Dear colleague,

The Coulomb element that mixes the Gd I configurations $4f^7 5d\,6s^2$ and $4f^7 5d^2 6s$ is a combination of three radial integrals, with coefficients fixed by angular momentum. I derive it for you twice, each time as a case of Fano's formula for several open shells: first by counting labelled electrons and cutting graphs, then by creation operators and tensor algebra.

\section*{Conventions and result}

I use atomic units, Condon--Shortley phases and $[j]=2j+1$. Both configurations are built from one orthonormal set of orbitals with real radial functions $u_\lambda(r)/r$. The interaction is $V=\sum_{i<j}g_{ij}$, with
\begin{equation}\label{g}
g_{12}=\sum_k \frac{r_<^k}{r_>^{k+1}}\,C^k(1)\cdot C^k(2),\qquad C^k_q=\sqrt{4\pi/[k]}\;Y_{kq},
\end{equation}
and its radial integrals are
\begin{equation}
R^k(\rho\sigma;\rho'\sigma')=\iint u_\rho(r_1)u_\sigma(r_2)\frac{r_<^k}{r_>^{k+1}}u_{\rho'}(r_1)u_{\sigma'}(r_2)\,dr_1dr_2 .
\end{equation}
Reduced elements are defined by $\langle jm|X^k_q|j'm'\rangle=\langle j'm'kq|jm\rangle\langle j\|X^k\|j'\rangle/\sqrt{[j]}$. I need $\langle0\|C^k\|k\rangle=(-1)^k$, $\langle2\|C^2\|2\rangle=-\sqrt{10/7}$, $\langle3\|C^2\|3\rangle=-\sqrt{28/15}$ and $\langle3\|C^3\|2\rangle=-2/\sqrt3$.

Momenta are coupled in the order written. Swapping two gives $(-1)^{j_1+j_2-J}$, and reassociating three gives
\begin{equation}\label{U}
\begin{split}
U(j_1j_2j_3J;xy)&=\langle(j_1j_2)x,j_3;J|j_1,(j_2j_3)y;J\rangle\\
&=(-1)^{j_1+j_2+j_3+J}\sqrt{[x][y]}\begin{Bmatrix}j_1&j_2&x\\ j_3&J&y\end{Bmatrix}.
\end{split}
\end{equation}

The shells $\lambda$ stand in a fixed order. In a state $\Psi$ of $N$ electrons, shell $\lambda$ holds $N_\lambda$ of them in an antisymmetric term. One binary tree couples the shell spins to $S$, another the orbital momenta to $L$. A coefficient of fractional parentage (cfp) is the amplitude with which a shell term contains a parent term coupled to the last electron, in that order. Primes mark the ket.

Take an active electron $a$ from shell $\rho$ and another, $b$, from shell $\sigma\ge\rho$, and likewise from $\rho'\le\sigma'$, such that the remaining spectators have the same occupations $\bar N_\lambda$ on both sides. Define
\begin{equation}
w=N_\rho(N_\sigma-\delta_{\rho\sigma}),\qquad P=\sum_{\rho<\lambda\le\sigma}\bar N_\lambda,\qquad \Delta P=P-P'.
\end{equation}
Let $c$ be the product of the two cfp that detach $a$ and $b$; if $\rho=\sigma$, then $b$ leaves first. Let $T=T_ST_L$ be the spin and orbital trees with each active shell replaced by its parent coupled to the detached electron. With $\Pi$ the interchange of $a$ and $b$, the direct and exchange factors are
\begin{equation}\label{factors}
\begin{aligned}
\mathcal S_D&=\langle T_S|T_S'\rangle,&\mathcal O_D^k&=\langle T_L|C^k(a)\cdot C^k(b)|T_L'\rangle,\\
\mathcal S_E&=\langle T_S|\Pi|T_S'\rangle,&\mathcal O_E^k&=\langle T_L|C^k(a)\cdot C^k(b)\,\Pi|T_L'\rangle.
\end{aligned}
\end{equation}
Fano's formula is
\begin{equation}\label{fano}
\begin{split}
\langle\Psi|V|\Psi'\rangle&=\sum_{\bar N}\frac{(-1)^{\Delta P}\sqrt{ww'}}{(1+\delta_{\rho\sigma})(1+\delta_{\rho'\sigma'})}\sum_{\rm parents}cc'\\
&\quad\times\sum_k\left[\mathcal S_D\mathcal O_D^kR^k(\rho\sigma;\rho'\sigma')-\mathcal S_E\mathcal O_E^kR^k(\rho\sigma;\sigma'\rho')\right].
\end{split}
\end{equation}
The parent sum runs over the spectator terms, common to both sides, and over the intermediate term of a shell that loses two electrons. I shall also prove that each factor in \eqref{factors} reduces to a sum of products of $6j$ symbols.

For gadolinium I order the shells as closed shells, $4f$, $5d$, $6s$, and write
\begin{equation}
\begin{aligned}
|A\rangle&=|[4f^7(\gamma),5d]SL,\,6s^2;SL\rangle,\\
|B\rangle&=|[4f^7(\gamma'),5d^2(S_dL_d)]S_2L,\,6s;SL\rangle.
\end{aligned}
\end{equation}
The core term $\gamma$ has momenta $S_1,L_1$. Its cfp to a term $\bar\gamma$ of $4f^6$, with momenta $\bar S,\bar L$, is $c_\gamma$; the cfp of $5d^2$ and $6s^2$ are $1$. Spectator valence electrons are called $\bar d$ and $\bar s$.

One $6s$ electron of $A$ is a $5d$ electron in $B$, so the terms of \eqref{fano} differ in the shell of its partner. A $6s$ partner gives nothing, because $s$--$s$ requires $k=0$ and $s$--$d$ requires $k=2$. The sum over a closed shell leaves a one-electron scalar, which cannot connect $s$ with $d$; neither can the kinetic energy or the nuclear attraction. The $5d$ and $4f$ partners remain, with the integrals $R_{dd}=R^2(5d\,6s;5d\,5d)$, $R_D=R^2(4f\,6s;4f\,5d)$ and $R_E=R^3(4f\,6s;5d\,4f)$. The result is
\begin{equation}\label{gd}
\langle A|V|B\rangle=\delta_{\gamma\gamma'}\delta_{L_d2}\sqrt{\frac2{35}}\,R_{dd}+\frac{28}{\sqrt3}\sum_{\bar\gamma}c_\gamma c_{\gamma'}\,\mathcal G\left(\frac{\mathcal S_D}5R_D-\frac{\mathcal S_E}7R_E\right),
\end{equation}
where, with $z=(-1)^{S_2+1/2-S}\sqrt{[S_2]/(2[S])}$,
\begin{equation}\label{G}
\mathcal G=(-1)^{\bar L+L_1+L_1'+L+L_d+1}\sqrt{7[L_1][L_1'][L_d]}\begin{Bmatrix}\bar L&3&L_1'\\2&L_1&3\end{Bmatrix}\begin{Bmatrix}L_1'&2&L_1\\2&L&L_d\end{Bmatrix},
\end{equation}
\begin{equation}\label{SD}
\mathcal S_D=z\,\delta_{S_1S_1'}\,U(S_1\tfrac12\tfrac12S_2;SS_d),
\end{equation}
\begin{equation}\label{SE}
\mathcal S_E=z(-1)^{\bar S+S_1'+1/2}\sqrt{[S_1][S_1'][S][S_d]}\begin{Bmatrix}\bar S&\frac12&S_1\\ \frac12&S&S_d\end{Bmatrix}\begin{Bmatrix}S_d&\bar S&S\\ \frac12&S_2&S_1'\end{Bmatrix}.
\end{equation}

\section*{First derivation: labelled electrons and graphs}

Distribute the labels $1,\dots,N$ among the shells, in increasing order within each. There are $\mathcal N=N!/\prod_\lambda N_\lambda!$ distributions $q$. Each gives a coupled product $\Psi_q$ of shell functions, and these products are orthonormal because the orbitals are. With $\epsilon_q$ the sign of the permutation that lists the labels shell by shell, $\Psi=\mathcal N^{-1/2}\sum_q\epsilon_q\Psi_q$.

Antisymmetry makes all pairs contribute equally, so $V$ may be replaced by $\frac12N(N-1)g_{ab}$ with $a=N-1$ and $b=N$. The integral over the other labels vanishes unless each lies in the same shell on both sides. For given $\bar N_\lambda$ there are $\bar{\mathcal N}=(N-2)!/\prod_\lambda\bar N_\lambda!$ such spectator distributions, all with the same integral, and
\begin{equation}
\frac{N(N-1)\bar{\mathcal N}}{\sqrt{\mathcal N\mathcal N'}}=\prod_\lambda\frac{\sqrt{N_\lambda!\,N_\lambda'!}}{\bar N_\lambda!}=\sqrt{ww'} .
\end{equation}

The sign of the spectator permutation is common to bra and ket and cancels. In the list, $a$ precedes the spectators of all shells beyond $\rho$, and $b$ those of all shells beyond $\sigma$. Shells beyond $\sigma$ are counted twice, which leaves $(-1)^P$ for the bra and $(-1)^{P'}$ for the ket.

For $\rho<\sigma$ there is a second placement, with $a$ and $b$ interchanged and the opposite sign. For $\rho=\sigma$ there is one placement, already antisymmetric. The operator $(1-\Pi)/(1+\delta_{\rho\sigma})$ covers both cases, and the remaining factor $\frac12$ is absorbed by
\begin{equation}
\tfrac12(1-\Pi)\,g_{ab}\,(1-\Pi)=g_{ab}(1-\Pi).
\end{equation}
Being the highest labels, $a$ and $b$ stand last in their shells, where the cfp detach them. Orthogonality makes the spectator terms equal on both sides. Inserting \eqref{g} separates the radial, spin and orbital integrations and gives \eqref{fano}.

Each factor in \eqref{factors}, averaged over the total projection, is a product of $3j$ symbols summed over all projections. Represent each symbol by a vertex and each summed projection by a line: you obtain a closed graph with three lines at every vertex. Suppose that a part $X$ is joined to the rest $Y$ by at most three lines. With its inner projections summed, $X$ is a rotational invariant in those lines. One line admits an invariant if its momentum is zero, two if their momenta are equal, and three if they form a triangle. In each case the normalized invariant $I$ is unique up to sign; for three lines it is the $3j$ symbol. Hence $X=(X\cdot I)I$ and
\begin{equation}\label{cut}
X\cdot Y=(X\cdot I)(I\cdot Y),
\end{equation}
where the dot sums over the shared projections. These are the cutting theorems of Yutsis, Levinson and Vanagas: the graph splits into two closed graphs.

A loop of two lines is thereby removed for a Kronecker delta and a dimension factor. A loop of three lines, closed by $I$, is a tetrahedron, which is a $6j$ symbol. In a longer loop, apply \eqref{U} to the two vertices at the ends of one line, so that its two neighbours in the loop meet at one vertex. This shortens the loop by one line at the cost of one sum and one $6j$ symbol. Every removal lowers the number of vertices by two, so the process ends in a sum of $6j$ products.

For gadolinium, begin with the interaction. The active $6s$ line has zero orbital momentum, and $\langle00|C^k_{-q}|km\rangle=(-1)^q\delta_{qm}/\sqrt{[k]}$. The interaction therefore collapses to one vertex, with strength
\begin{equation}\label{x}
\langle(l\,0)l|C^k\cdot C^k|(l'k)l\rangle=\frac{\langle l\|C^k\|l'\rangle}{\sqrt{[l][k]}} .
\end{equation}
For the $5d$ partner this is $x_d=-\sqrt{2/35}$. For the $4f$ partner it is $x_D=-2/(5\sqrt3)$ in the direct term and $x_E=-2/(7\sqrt3)$ in the exchange term, where swapping the pair $(3\,2)3$ has phase $+1$.

With the $4f$ partner the spectators are $4f^6 5d\,6s$, so $w=w'=14$, $P=2$ and $P'=1$; the prefactor is $-14$. Direct and exchange terms share one orbital graph. Its vertices $(\bar L\,a\,L_1')$, $(\bar L\,3\,L_1)$ and $(a\,b\,3)$ form one triangle, with $a$ and $b$ carrying the ket momenta $3$ and $2$. The vertices $(L_1\,\bar d\,L)$, $(\bar d\,b\,L_d)$ and $(L_1'\,L_d\,L)$ form another. Cutting the three joining lines $L_1$, $L_1'$, $b$ by \eqref{cut} gives
\begin{equation}
\mathcal G=U(\bar L\,3\,2\,L_1;L_1'\,3)\,(-1)^{L_d}\,U(L_1'\,2\,2\,L;L_1L_d),
\end{equation}
which is \eqref{G}. Thus $\mathcal O_D^2=x_D\mathcal G$ and $\mathcal O_E^3=x_E\mathcal G$.

In the spin graphs the singlet $(\bar s\,b)0$ is a line of zero momentum. Removing it leaves the factor $-U(S\frac12\frac12S;S_20)=z$ and the bra $[((\bar S a)S_1,\bar d)S,b]S_2$. The direct ket is $[(\bar S a)S_1',(\bar d\,b)S_d]S_2$. The lines $\bar S$ and $a$ form a two-line loop, which gives $\delta_{S_1S_1'}$, and the remaining tetrahedron gives \eqref{SD}.

The exchange ket is $[(\bar S b)S_1',(\bar d\,a)S_d]S_2$. Now one triangle contains $a$, another contains $b$, and they are joined by $\bar S$, $S_d$ and $S$. The cut yields two overlaps:
\begin{equation}
\begin{split}
\mathcal S_E&=z\,\langle(\bar Sa)S_1,\bar d;S|\bar S,(\bar d\,a)S_d;S\rangle\\
&\quad\times\langle(\bar SS_d)S,b;S_2|(\bar Sb)S_1',S_d;S_2\rangle .
\end{split}
\end{equation}
The first is $(-1)^{1-S_d}U(\bar S\frac12\frac12S;S_1S_d)$. After two swaps the second is $(-1)^{\bar S-S+S_1'-S_2}U(S_d\bar S\frac12S_2;SS_1')$. Since $S$, $\bar S$ and $S_d$ are integers, their product gives \eqref{SE}. The $4f$ contribution, $-14\sum c_\gamma c_{\gamma'}\mathcal G(x_D\mathcal S_DR_D-x_E\mathcal S_ER_E)$, is the second term of \eqref{gd}.

With the $5d$ partner the spectators are $4f^7 6s$, so $\gamma=\gamma'$, $w=w'=2$, $P=1$ and $P'=0$. The ket is antisymmetric in $a$ and $b$, so exchange doubles the direct term and cancels the denominator $2$. The orbital graph is $x_d\delta_{L_d2}$, and $L_d=2$ requires $S_d=0$. The spin graph is \eqref{SD}, with $a$ in place of $\bar d$, and equals $\frac12$. The product $-2\cdot\frac12\,x_dR_{dd}$ is the first term of \eqref{gd}.

\section*{Second derivation: operators and tensors}

Let $e_\mu^\dagger$ create an electron in the spin orbital $\mu$, with canonical anticommutators. Then
\begin{equation}\label{V}
V=\tfrac14\sum_{\mu\nu\mu'\nu'}\langle\mu\nu|g(1-\Pi)|\mu'\nu'\rangle\,(e_\nu e_\mu)^\dagger\,e_{\nu'}e_{\mu'} .
\end{equation}
A pair of different shells occurs twice in each pair of indices, and a repeated shell once. Restricting $\mu,\nu$ to shells $\rho\le\sigma$ and $\mu',\nu'$ to $\rho'\le\sigma'$ thus replaces $\frac14$ by the inverse of the denominator in \eqref{fano}.

Within one shell of $n$ electrons, the Wigner--Eckart theorem, applied in spin and in orbit, gives
\begin{equation}\label{WE}
\langle l^{n-1}\bar\gamma|e_\mu|l^n\gamma\rangle=(-1)^{n-1}\sqrt n\;c_\gamma\,\langle\bar S\bar M_S\tfrac12m_s|S_1M_S\rangle\langle\bar L\bar M_L\,l\,m|L_1M_L\rangle .
\end{equation}
The constant $c_\gamma$ is the cfp: an annihilator projects out the first electron with weight $\sqrt n$, and moving that electron to the last place costs $(-1)^{n-1}$.

A state of several shells is an ordered product of shell creation operators, coupled by the trees. To reach shell $\rho$, the operator $e_\mu$ anticommutes past the earlier shells, so with \eqref{WE} its sign has the exponent $N_1+\dots+N_\rho-1$. For $\sigma>\rho$, the operator $e_\nu$ then has the exponent $N_1+\dots+N_\sigma-2$. Their sum has the parity of $P$. For $\rho=\sigma$, write $e_\nu e_\mu=-e_\mu e_\nu$, so that $b$ leaves first; this minus sign cancels that of the two successive removals, in agreement with $P=0$. The Clebsch--Gordan coefficients of \eqref{WE} extend the trees to $T$, and
\begin{equation}\label{pair}
e_\nu e_\mu|\Psi\rangle=(-1)^P\sqrt w\sum_{\rm parents}c\,\langle\mu\nu|T\rangle .
\end{equation}
Here $\langle\mu\nu|T\rangle$ is the spectator state left when $a$ is projected on $\mu$ and $b$ on $\nu$. Insert \eqref{pair} for bra and ket in \eqref{V}. The sums over spin orbitals are completeness relations within the shells and leave $\langle T|g(1-\Pi)|T'\rangle$. With \eqref{g}, this is \eqref{fano}.

To evaluate the factors I use two standard consequences of the Wigner--Eckart theorem, for tensors $X$ and $Y$ acting on the first and second parts of a coupled system:
\begin{equation}\label{dot}
\langle(j_1j_2)J|X^k\cdot Y^k|(j_1'j_2')J\rangle=(-1)^{j_1'+j_2+J}\begin{Bmatrix}j_1&j_2&J\\ j_2'&j_1'&k\end{Bmatrix}\langle j_1\|X^k\|j_1'\rangle\langle j_2\|Y^k\|j_2'\rangle,
\end{equation}
\begin{equation}\label{part}
\langle(jj_2)J\|Y^k\|(jj_2')J'\rangle=(-1)^{j+j_2'+J+k}\sqrt{[J][J']}\begin{Bmatrix}j_2&J&j\\ J'&j_2'&k\end{Bmatrix}\langle j_2\|Y^k\|j_2'\rangle .
\end{equation}
Reassociations turn any tree into a chain, and reassociations with swaps permute its members. Both trees can therefore be brought to one form, in which the coupled spectators are joined to the pair $(ab)$. Each move contributes a phase or a summed $6j$ symbol. In the final form $\Pi$ is a phase and \eqref{dot} gives one more $6j$ symbol. This proves the reduction without graphs.

For gadolinium, \eqref{dot} with $j_2=0$ reproduces \eqref{x}, and with it $x_d$, $x_D$ and $x_E$. The $5d$ partner leaves the core untouched, so $\gamma=\gamma'$. The pair $5d\,6s$ has orbital momentum $2$, which selects $5d^2(^1D)$. The core is then coupled to a valence doublet in the same way on both sides and drops out. Writing $d^\dagger$ and $s^\dagger$ for the creators in the valence shells, the doublet of $B$ is $\sum_{mm'}\langle2m\,2m'|2M\rangle d^\dagger_{m\uparrow}d^\dagger_{m'\downarrow}s^\dagger_\uparrow|0\rangle$. The interaction turns it into
\begin{equation}
x_dR_{dd}\,(d^\dagger_{M\uparrow}s^\dagger_\downarrow-d^\dagger_{M\downarrow}s^\dagger_\uparrow)s^\dagger_\uparrow|0\rangle=-x_dR_{dd}\,d^\dagger_{M\uparrow}s^\dagger_\uparrow s^\dagger_\downarrow|0\rangle .
\end{equation}
This is $\sqrt{2/35}\,R_{dd}$ times the doublet of $A$, the first term of \eqref{gd}.

For the $4f$ partner, \eqref{pair} supplies $+\sqrt{14}$ from $A$ and $-\sqrt{14}$ from $B$. The pair $4f\,6s$ has the single orbital momentum $3$, so the direct and exchange orbital operators are proportional, with ratio $x_E/x_D=5/7$. Dirac's identity expresses the spin interchange as $\frac12+2\,\mathbf s_a\cdot\mathbf s_b$. Between these shells, therefore,
\begin{equation}\label{eff}
g(1-\Pi)\to C^2(a)\cdot C^2(b)\left[R_D-\tfrac57R_E\left(\tfrac12+2\,\mathbf s_a\cdot\mathbf s_b\right)\right].
\end{equation}
Apply \eqref{dot} to core and valence parts, and \eqref{part} to each part. The valence element is $\langle(2\,0)2\|C^2(b)\|(2\,2)L_d\rangle=(-1)^{L_d}\sqrt{[L_d]/5}$, and the orbital factor becomes
\begin{equation}
(-1)^{L_1'+L+L_d}\sqrt{\frac{[L_d]}5}\begin{Bmatrix}L_1&2&L\\ L_d&L_1'&2\end{Bmatrix}(-1)^{\bar L+L_1}\sqrt{\frac{28[L_1][L_1']}{15}}\begin{Bmatrix}3&L_1&\bar L\\ L_1'&3&2\end{Bmatrix}.
\end{equation}
By the symmetries of the $6j$ symbol this is $x_D\mathcal G$, with $\mathcal G$ as in \eqref{G}.

For the spins, one swap and two reassociations expand the tree of $A$ in trees $[(S_1,(\bar d\,b)y)S_2,\bar s]S$, with amplitudes $zU(S_1\frac12\frac12S_2;Sy)$ and $y=0,1$. The overlap with $B$ selects $y=S_d$ and $S_1=S_1'$, which is \eqref{SD}. The operator $\mathbf s_a\cdot\mathbf s_b$ follows from \eqref{dot}, so that
\begin{equation}\label{SE2}
\begin{split}
\mathcal S_E=\tfrac12\mathcal S_D+2z\sum_{y=0}^1&U(S_1\tfrac12\tfrac12S_2;Sy)\,(-1)^{S_1'+y+S_2}\\
&\times\begin{Bmatrix}S_1&y&S_2\\ S_d&S_1'&1\end{Bmatrix}t_{\bar S}(S_1,S_1')\,t_{1/2}(y,S_d).
\end{split}
\end{equation}
Here $t_j(J,J')=\langle(j\frac12)J\|s\|(j\frac12)J'\rangle$ is given by \eqref{part} with $\langle\frac12\|s\|\frac12\rangle=\sqrt{3/2}$. Equations \eqref{SE} and \eqref{SE2} evaluate the same overlap in \eqref{factors} and are therefore equal. Multiplying the element of \eqref{eff} by $-14\,c_\gamma c_{\gamma'}$ and summing over parents completes \eqref{gd}.

\section*{Coefficients for the octet core}

Take $\gamma={}^8S$, so that $A$ is $^9D$ or $^7D$. Removing one of seven parallel spins leaves $^7F$, the single parent, with $c_\gamma=1$. The $4f^7$ states with $M_S=5/2$ consist of this $^7F$ and one electron with spin down, and contain each orbital momentum from $0$ to $6$ once. The first belongs to the octet, so the others are sextets. Removing the reversed spin has unit amplitude apart from the orbital coefficient, and the spin coefficient in \eqref{WE} is $\sqrt{6/7}$. Each sextet thus has $c_{\gamma'}=1/\sqrt6$. I choose the phases of the core terms to make these cfp positive.

With $L_1=0$, the triangle conditions in \eqref{G} require $L_1'=2$. The $4f$ term therefore leads to the core $^6D$, for which $\mathcal S_D=0$ and $\mathcal G=\sqrt{[L_d]}/5$. Within the octet core you are left with the element $0.2390\,R_{dd}$ to $5d^2(^1D)6s$, the same for $^9D$ and $^7D$. To the core $^6D$ the element is
\begin{equation}
\langle A|V|B\rangle=h\sqrt{[L_d]}\,R_E,\qquad h=-\frac{2\sqrt2}{15}\,\mathcal S_E ,
\end{equation}
with $L_d=1,3$ for $S_d=1$ and $L_d=0,2,4$ for $S_d=0$. The allowed spin couplings give:

\begin{center}
\begin{tabular}{cccccc}
Term & $S_d$ & $S_2$ & $\mathcal S_E$ from \eqref{SE} & $\mathcal S_E$ from \eqref{SE2} & $h$\\ \hline
$^9D$ & $1$ & $7/2$ & $0.6547$ & $0.6547$ & $-0.1234$\\
$^7D$ & $1$ & $7/2$ & $-0.0935$ & $-0.0935$ & $0.0176$\\
$^7D$ & $1$ & $5/2$ & $0.4182$ & $0.4182$ & $-0.0789$\\
$^7D$ & $0$ & $5/2$ & $-0.4949$ & $-0.4949$ & $0.0933$
\end{tabular}
\end{center}

For example, the $^9D$ element to $4f^7(^6D)5d^2(^3F)6s$ is $-0.3266\,R_E$.

The $^9D$ line rises most steeply when I plot the squared coefficient $h^2[L_d]$ of $R_E$ against $L_d$ for the four rows of the table, with the $^7D$ rows labelled by $(S_d,S_2)$. Only the marked points are allowed terms of $5d^2$, and the highest of them, at 0.107, is the example just given. The $^7D$ line with the same $S_d=1$ and $S_2=7/2$ lies lower by a factor of 49, so this spin coupling is the one least connected to the octet core.

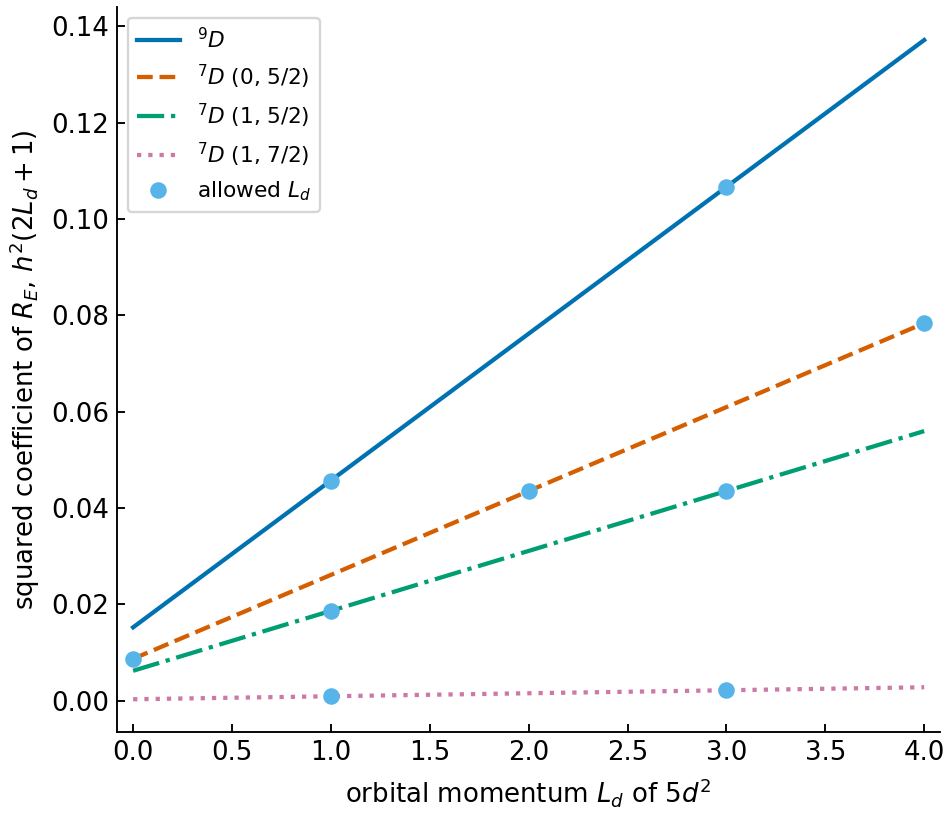

\section*{What each route assumes}

Both routes assume the spin-independent interaction \eqref{g}, basis states in $LS$ coupling, and one orthonormal orbital set with a single radial function per shell for both configurations. They share the phase conventions and the coefficient \eqref{U}. Neither expands in a small parameter.

The first route imposes antisymmetry on labelled wave functions. Orthogonality enters where it forces each spectator into the same shell on both sides, and the occupation factors come from counting distributions. The cuts rest on the uniqueness of rotational invariants in up to three lines, and the shortening of loops on the completeness of coupled states. The Wigner--Eckart theorem is needed for single electrons.

The second route puts both antisymmetry and orthonormality into the anticommutators. The occupation factors come from the normalization of the annihilators, and the phase from their anticommutation, past earlier shells and with each other, together with the factor $(-1)^{n-1}$ in \eqref{WE}. It needs the Wigner--Eckart theorem for whole shells, separately in spin and orbit, and Dirac's identity for spin $\frac12$. It counts no distributions and cuts no graph.

Equation \eqref{gd} further assumes that all other shells are closed, and it uses the zero orbital momentum of $6s$ to give direct and exchange terms the same $\mathcal G$. Its signs belong to the stated shell order, coupling order and cfp phases. Each of its three integrals contains $u_{6s}$ once, $u_{5d}$ an odd number of times and $u_{4f}$ an even number of times. Reversing the sign of a radial function therefore reverses all three or none, so the relative signs of $R_{dd}$, $R_D$ and $R_E$ in your analysis are independent of that choice.